\section*{When does a rotating crystal melt back?}

An inductor with a slit heats a float zone unevenly around its circumference. The inductor stands still and the crystal turns, so each point of the growing crystal is carried through warmer and cooler azimuths. This guide derives when the interface at such a point retreats and melts crystal that had already frozen, and at what axial spacing the turns are recorded. At each \textbf{Predict} prompt, write down your answer before you read on.

\subsection*{1. Premises and conventions}

Fix a radius $r>0$ in the crystal. Let $Z$ be the height in the laboratory frame, counted upward from crystal to melt, and let $\varphi$ be the laboratory azimuth. The premises are these.

\begin{itemize}
\item[P1.] The crystal moves down at constant speed $v>0$ and turns at constant angular speed $\Omega>0$, in radians per unit time, in the direction of increasing $\varphi$.
\item[P2.] The temperature field is steady in the laboratory frame. Over the heights that the interface visits it is
\begin{equation}
T(Z,\varphi)=T_m+GZ+T_1\cos\varphi ,\qquad G>0,\quad T_1>0. \label{eq:lab}
\end{equation}
Here $T_m$ is the melting temperature, $G$ the axial gradient, and $T_1$ the amplitude of the temperature wave, half its peak-to-peak value. Below those heights the temperature is less than $T_m$, above them it is greater.
\item[P3.] The interface lies on the isotherm $T=T_m$. Kinetic undercooling and shifts of the melting point by composition or curvature are set to zero.
\item[P4.] The field is prescribed: latent heat released or absorbed by the moving interface does not alter $G$ or $T_1$.
\end{itemize}

The slit enters through the first azimuthal harmonic, $\cos\varphi$, and $\varphi=0$ is the warmest azimuth. If the mean interface is curved in the radial direction, its height at the chosen $r$ is a constant, which the origin of $Z$ absorbs.

\subsection*{2. What a point of the crystal experiences}

Let $z$ be the height measured in the crystal, so that a piece of solid keeps its $z$. Let $\varphi_0$ be its azimuth in the crystal. With the two frames aligned at $t=0$, P1 gives
\begin{equation}
Z=z-vt,\qquad \varphi=\varphi_0+\Omega t\equiv\theta . \label{eq:frames}
\end{equation}
The angle $\theta$ is the phase of the turn. Inserting \eqref{eq:frames} into \eqref{eq:lab} gives the temperature at a fixed point of the crystal:
\begin{equation}
T(z,t)=T_m+G(z-vt)+T_1\cos\theta . \label{eq:crystal}
\end{equation}

\textbf{Predict.} Two effects change the temperature of a fixed piece of crystal. Which one cools it steadily, and at what rate?

\textbf{Answer.} Differentiate \eqref{eq:crystal} at fixed $z$, using $d\theta/dt=\Omega$:
\begin{equation}
\frac{\partial T}{\partial t}=-Gv-\Omega T_1\sin\theta . \label{eq:heating}
\end{equation}
The descent cools the piece at the steady rate $Gv$. Rotation adds a term that alternates in sign, with amplitude $\Omega T_1$. The contest between these two rates will decide the question.

\subsection*{3. The path of the interface}

By P3 the interface height $z_i$ satisfies $T(z_i,t)=T_m$. Setting \eqref{eq:crystal} equal to $T_m$ leaves
\begin{equation}
G(z_i-vt)+T_1\cos\theta=0 ,
\end{equation}
and division by $G$ gives
\begin{equation}
z_i(t)=vt-\frac{T_1}{G}\cos\theta . \label{eq:path}
\end{equation}
There is one such height at each instant, because the temperature in \eqref{eq:crystal} increases strictly with $z$. Below $z_i$ the material is solid, above it liquid.

\textbf{Predict.} In the laboratory frame, how far does the interface at this crystal point move up and down?

\textbf{Answer.} Subtracting $vt$ from \eqref{eq:path} gives $Z_i=-(T_1/G)\cos\theta$. The interface therefore moves between $-T_1/G$ and $+T_1/G$. It stands lowest at the warmest azimuth, where the isotherm lies deepest in the crystal.

The local axial growth rate is the time derivative of \eqref{eq:path}:
\begin{equation}
V(t)=\frac{dz_i}{dt}=v+\frac{\Omega T_1}{G}\sin\theta . \label{eq:rate}
\end{equation}
Equation \eqref{eq:heating} gives the same result through $V=-(\partial T/\partial t)/G$, the speed of an isotherm in a field of gradient $G$.

An interface that is inclined to the axis has a growth rate along its normal equal to $V/\sqrt{1+s^2}$, where $s$ is the magnitude of its slope. The square root is positive, so the sign of $V$ decides between freezing and melting for the inclined interface too.

\subsection*{4. The remelting criterion}

Remelting means that $z_i$ decreases during some interval of time. A piece of crystal passed by the falling interface was below $T_m$ before the passage and is above $T_m$ after it, so solid has turned into melt.

\textbf{Predict.} At which phase is the growth rate smallest: at the warmest azimuth, at the coldest, or between them?

\textbf{Answer.} The sine in \eqref{eq:rate} has its minimum $-1$ at $\theta=3\pi/2$, midway between the coldest azimuth $\theta=\pi$ and the warmest $\theta=2\pi$. There the crystal point is being carried toward heat at the greatest rate. The smallest growth rate is
\begin{equation}
V_{\min}=v-\frac{\Omega T_1}{G}. \label{eq:min}
\end{equation}

Three cases follow.

\begin{itemize}
\item If $\Omega T_1/G<v$, then $V>0$ throughout the turn, and the interface advances without interruption.
\item If $\Omega T_1/G=v$, then $V$ touches zero at one phase per turn and is positive at all others. The interface pauses for an instant, but $z_i$ still increases strictly, so nothing remelts.
\item If $\Omega T_1/G>v$, then $V_{\min}<0$. By continuity $V$ is negative over an interval around $\theta=3\pi/2$, and this interval recurs in each turn.
\end{itemize}

Under P1--P4, the interface therefore remelts crystal in each turn if and only if
\begin{equation}
\boxed{\;\frac{\Omega T_1}{G}>v\;} \label{eq:criterion}
\end{equation}
Multiplied by $G$, the condition reads $\Omega T_1>Gv$: the peak heating rate due to rotation exceeds the steady cooling rate due to the descent. It is convenient to measure the contest by the ratio
\begin{equation}
\beta=\frac{\Omega T_1}{Gv}, \label{eq:beta}
\end{equation}
so that remelting means $\beta>1$ and the growth rate is $V=v(1+\beta\sin\theta)$.

\subsection*{5. How long and how deep}

Let $\beta>1$. The interface reverses where $1+\beta\sin\theta=0$. Define an angle $\delta$ by
\begin{equation}
\cos\delta=\frac1\beta,\qquad 0<\delta<\frac{\pi}{2}. \label{eq:delta}
\end{equation}
Since $\sin(3\pi/2\pm\delta)=-\cos\delta$, the reversals occur at
\begin{equation}
\theta_a=\frac{3\pi}{2}-\delta,\qquad \theta_b=\frac{3\pi}{2}+\delta . \label{eq:turning}
\end{equation}
Retreat starts at $\theta_a$ and ends at $\theta_b$. It spans a phase $2\delta$ and lasts
\begin{equation}
t_r=\frac{2\delta}{\Omega}. \label{eq:duration}
\end{equation}

\textbf{Predict.} Which integral gives the thickness $D$ of crystal melted back in one turn?

\textbf{Answer.} Integrate the retreat speed $-V$ over the retreat, with $dt=d\theta/\Omega$:
\begin{equation}
D=-\frac{v}{\Omega}\int_{\theta_a}^{\theta_b}(1+\beta\sin\theta)\,d\theta
=\frac{v}{\Omega}\Bigl[-\theta+\beta\cos\theta\Bigr]_{\theta_a}^{\theta_b}.
\end{equation}
Now $\cos\theta_b=\sin\delta$ and $\cos\theta_a=-\sin\delta$, so the bracket equals $-2\delta+2\beta\sin\delta$. With $\beta=1/\cos\delta$ this becomes
\begin{equation}
D=\frac{2v}{\Omega}\,(\tan\delta-\delta). \label{eq:depth}
\end{equation}
The result is positive because $\tan\delta>\delta$ for $0<\delta<\pi/2$.

The onset is gradual. As $\delta\to0$, the definition of $\delta$ gives $\beta-1=1/\cos\delta-1\to\delta^2/2$ to leading order, while $\tan\delta-\delta\to\delta^3/3$. Substituting $\delta=\sqrt{2(\beta-1)}$ yields, to leading order above threshold,
\begin{equation}
D\simeq\frac{4\sqrt2}{3}\,\frac{v}{\Omega}\,(\beta-1)^{3/2}. \label{eq:onset}
\end{equation}
The remelted thickness thus starts from zero at $\beta=1$.

\subsection*{6. The pitch of the striations}

A striation pattern here means the axial record of the growth rate at which each height froze for the last time. Diffusion in the solid is taken as zero, so the record stays in place.

\textbf{Predict.} Backmelting erases part of the crystal grown in each turn. Does it shorten the pitch?

\textbf{Answer.} Compare the interface with itself one turn later. In \eqref{eq:path} the cosine returns to its value and $vt$ grows by $2\pi v/\Omega$:
\begin{equation}
z_i\!\left(t+\frac{2\pi}{\Omega}\right)=z_i(t)+p,\qquad
\boxed{\;p=\frac{2\pi v}{\Omega}\;} \label{eq:pitch}
\end{equation}
Each height has a last passage, because $z_i$ tends to infinity with $t$. By \eqref{eq:pitch}, if height $z$ is passed for the last time at $t_*$, then height $z+p$ is passed for the last time at $t_*+2\pi/\Omega$, at the same phase and hence at the same growth rate. The record repeats with period $p$ for any $\beta$.

It remains to show that no shorter period fits.

\emph{Without remelting}, $\beta\le1$, the height $z_i$ increases strictly, so each height freezes once. The largest rate, $v(1+\beta)$, occurs at one phase per turn, $\theta=\pi/2$. It is recorded once per length $p$, which excludes a shorter period.

\emph{With remelting}, $\beta>1$, use the dimensionless height
\begin{equation}
\zeta(\theta)=\theta-\beta\cos\theta , \label{eq:zeta}
\end{equation}
which is $\Omega z_i/v$ up to a constant that depends on $\varphi_0$. One pitch corresponds to $2\pi$ in $\zeta$. After the retreat ends at $\theta_b$, $\zeta$ rises until the next retreat starts at $\theta_a+2\pi$, then falls to its next minimum $\zeta(\theta_b)+2\pi$. During the rise it therefore passes this later minimum level once, at a phase $\theta_c$ given by
\begin{equation}
\zeta(\theta_c)=\zeta(\theta_b)+2\pi,\qquad \theta_b<\theta_c<\theta_a+2\pi . \label{eq:seam}
\end{equation}
Crystal grown between $\theta_b$ and $\theta_c$ survives, since the interface does not return below the later minimum. Crystal grown between $\theta_c$ and $\theta_a+2\pi$ is melted again.

\textbf{Predict.} What does the record look like where surviving crystal from one turn meets crystal from the next?

\textbf{Answer.} Just below the seam the recorded rate approaches
\begin{equation}
V_c=v(1+\beta\sin\theta_c)>0, \label{eq:jump}
\end{equation}
which is positive because $\theta_c$ lies inside the interval of advance. Just above the seam, growth restarts from $V=0$. Each remelting turn thus leaves one discontinuity in the recorded growth rate. The surviving layer between two seams has thickness $p$ and contains no other jump, so $p$ is again the shortest period. Remelting changes the content of a layer and leaves the spacing of the layers unchanged.

\subsection*{7. The same criterion as a comparison of slopes}

Points of the crystal at one radius but at different $\varphi_0$ reach a given phase at different times. Writing $t=(\theta-\varphi_0)/\Omega$ in \eqref{eq:path} gives
\begin{equation}
z_i=\frac{v}{\Omega}(\theta-\varphi_0)-\frac{T_1}{G}\cos\theta . \label{eq:helix}
\end{equation}
At fixed $\theta$ the height changes linearly with $\varphi_0$, by $p$ in one circumference. The locus of equal phase is a helix. Its slope along the circumference has magnitude
\begin{equation}
s_h=\frac{p}{2\pi r}=\frac{v}{\Omega r}. \label{eq:sh}
\end{equation}
The isotherm $Z=-(T_1/G)\cos\varphi$ has the largest slope along the circumference
\begin{equation}
s_T=\frac{T_1}{Gr}. \label{eq:st}
\end{equation}

\textbf{Predict.} What is the ratio $s_T/s_h$?

\textbf{Answer.} The radius cancels, and $s_T/s_h=\Omega T_1/(Gv)=\beta$. Remelting occurs if and only if the isotherm is somewhere steeper along the circumference than the helix.

This form shows where a tilted interface remelts. Let $G$ be the same at all radii, and let the asymmetry tilt a plane isotherm, so that in a crystal of radius $R$
\begin{equation}
T_1(r)=T_R\,\frac{r}{R}, \label{eq:tilt}
\end{equation}
with $T_R$ the amplitude at the rim. Then $\beta(r)=\beta_R\,r/R$, where $\beta_R=\Omega T_R/(Gv)$. For $\beta_R>1$ the condition $\beta(r)>1$ holds in the annulus
\begin{equation}
r>r_c=\frac{R}{\beta_R}, \label{eq:rc}
\end{equation}
which covers the fraction $1-r_c^2/R^2=1-1/\beta_R^2$ of the cross-section. The pitch $p$ contains neither $r$ nor $T_1$ and is the same in the core and in the annulus.

\subsection*{8. A wave with several crests}

\textbf{Predict.} Replace $\cos\varphi$ in \eqref{eq:lab} by $\cos m\varphi$ with a positive integer $m$. How do the criterion and the pitch change?

\textbf{Answer.} The crystal point now meets $m$ crests per turn. The path and the rate become
\begin{equation}
z_i=vt-\frac{T_1}{G}\cos m\theta,\qquad
V=v+\frac{m\Omega T_1}{G}\sin m\theta . \label{eq:m}
\end{equation}
This is the earlier problem with $\Omega$ replaced by $m\Omega$. Remelting requires $m\Omega T_1/G>v$, and the pitch is $2\pi v/(m\Omega)$. At equal amplitude, a wave with more crests remelts at a lower rotation speed.

\subsection*{9. Numerical illustration: a silicon crystal of 200 mm diameter}

The crystal turns at 3 rpm, that is, 3 turns in 60 s, and descends at a given 0.04 mm/s. The slit asymmetry is modelled by the tilted plane \eqref{eq:tilt} with $m=1$. Two parameters are assumed: an axial gradient $G=5$ K/mm and a rim amplitude $T_R=1$ K. The results below are those of this model.

\textbf{Predict.} Which number must you convert before using \eqref{eq:criterion}?

\textbf{Answer.} The rotation rate must be in radians per second:
\begin{equation}
\Omega=2\pi\times\frac{3}{60\ \mathrm{s}}=0.314\ \mathrm{rad/s}.
\end{equation}
At the rim, the peak speed that rotation adds to or subtracts from the growth rate is
\begin{equation}
\frac{\Omega T_R}{G}=0.0628\ \mathrm{mm/s}>v=0.04\ \mathrm{mm/s},
\qquad \beta_R=1.57.
\end{equation}
The rim remelts in each turn. The threshold amplitude there is $Gv/\Omega=0.637$ K. The remaining results follow from \eqref{eq:duration}, \eqref{eq:depth}, \eqref{eq:pitch}, \eqref{eq:jump} and \eqref{eq:rc}:

\begin{center}
\begin{tabular}{ll}
Duration of retreat per turn at the rim, $t_r$ & 5.61 s\\
Thickness melted back per turn at the rim, $D$ & 0.0842 mm\\
Striation pitch, $p$ & 0.800 mm\\
Recorded rate just below a seam at the rim, $V_c$ & 0.0569 mm/s\\
Inner radius of the remelting annulus, $r_c$ & 63.7 mm\\
Fraction of the cross-section that remelts & 0.595
\end{tabular}
\end{center}

The slopes confirm the verdict. At the rim the isotherm climbs by up to 2 mm per metre of circumference, the helix by 1.27 mm per metre. The isotherm is the steeper of the two, so the rim melts back in each turn, while the striations keep their pitch of 0.800 mm.

How can the rim melt back in each turn and still keep the same pitch? The figure follows the interface height $z_i$ at a rim point with $\varphi_0=0$ through two turns, at $v=0.04$ mm/s, 3 rpm and $G=5$ K/mm, for $T_R=1$ K and for the threshold amplitude of 0.637 K. At the larger amplitude the interface falls back once per turn and at the threshold it only pauses, yet both paths gain the same height per turn, and the seams left by the remelting, marked by horizontal lines, lie one pitch apart.

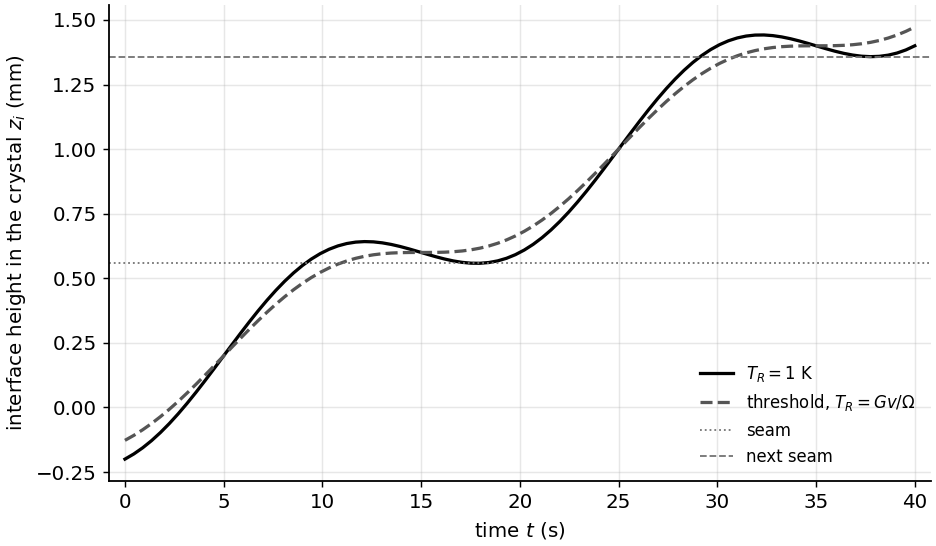

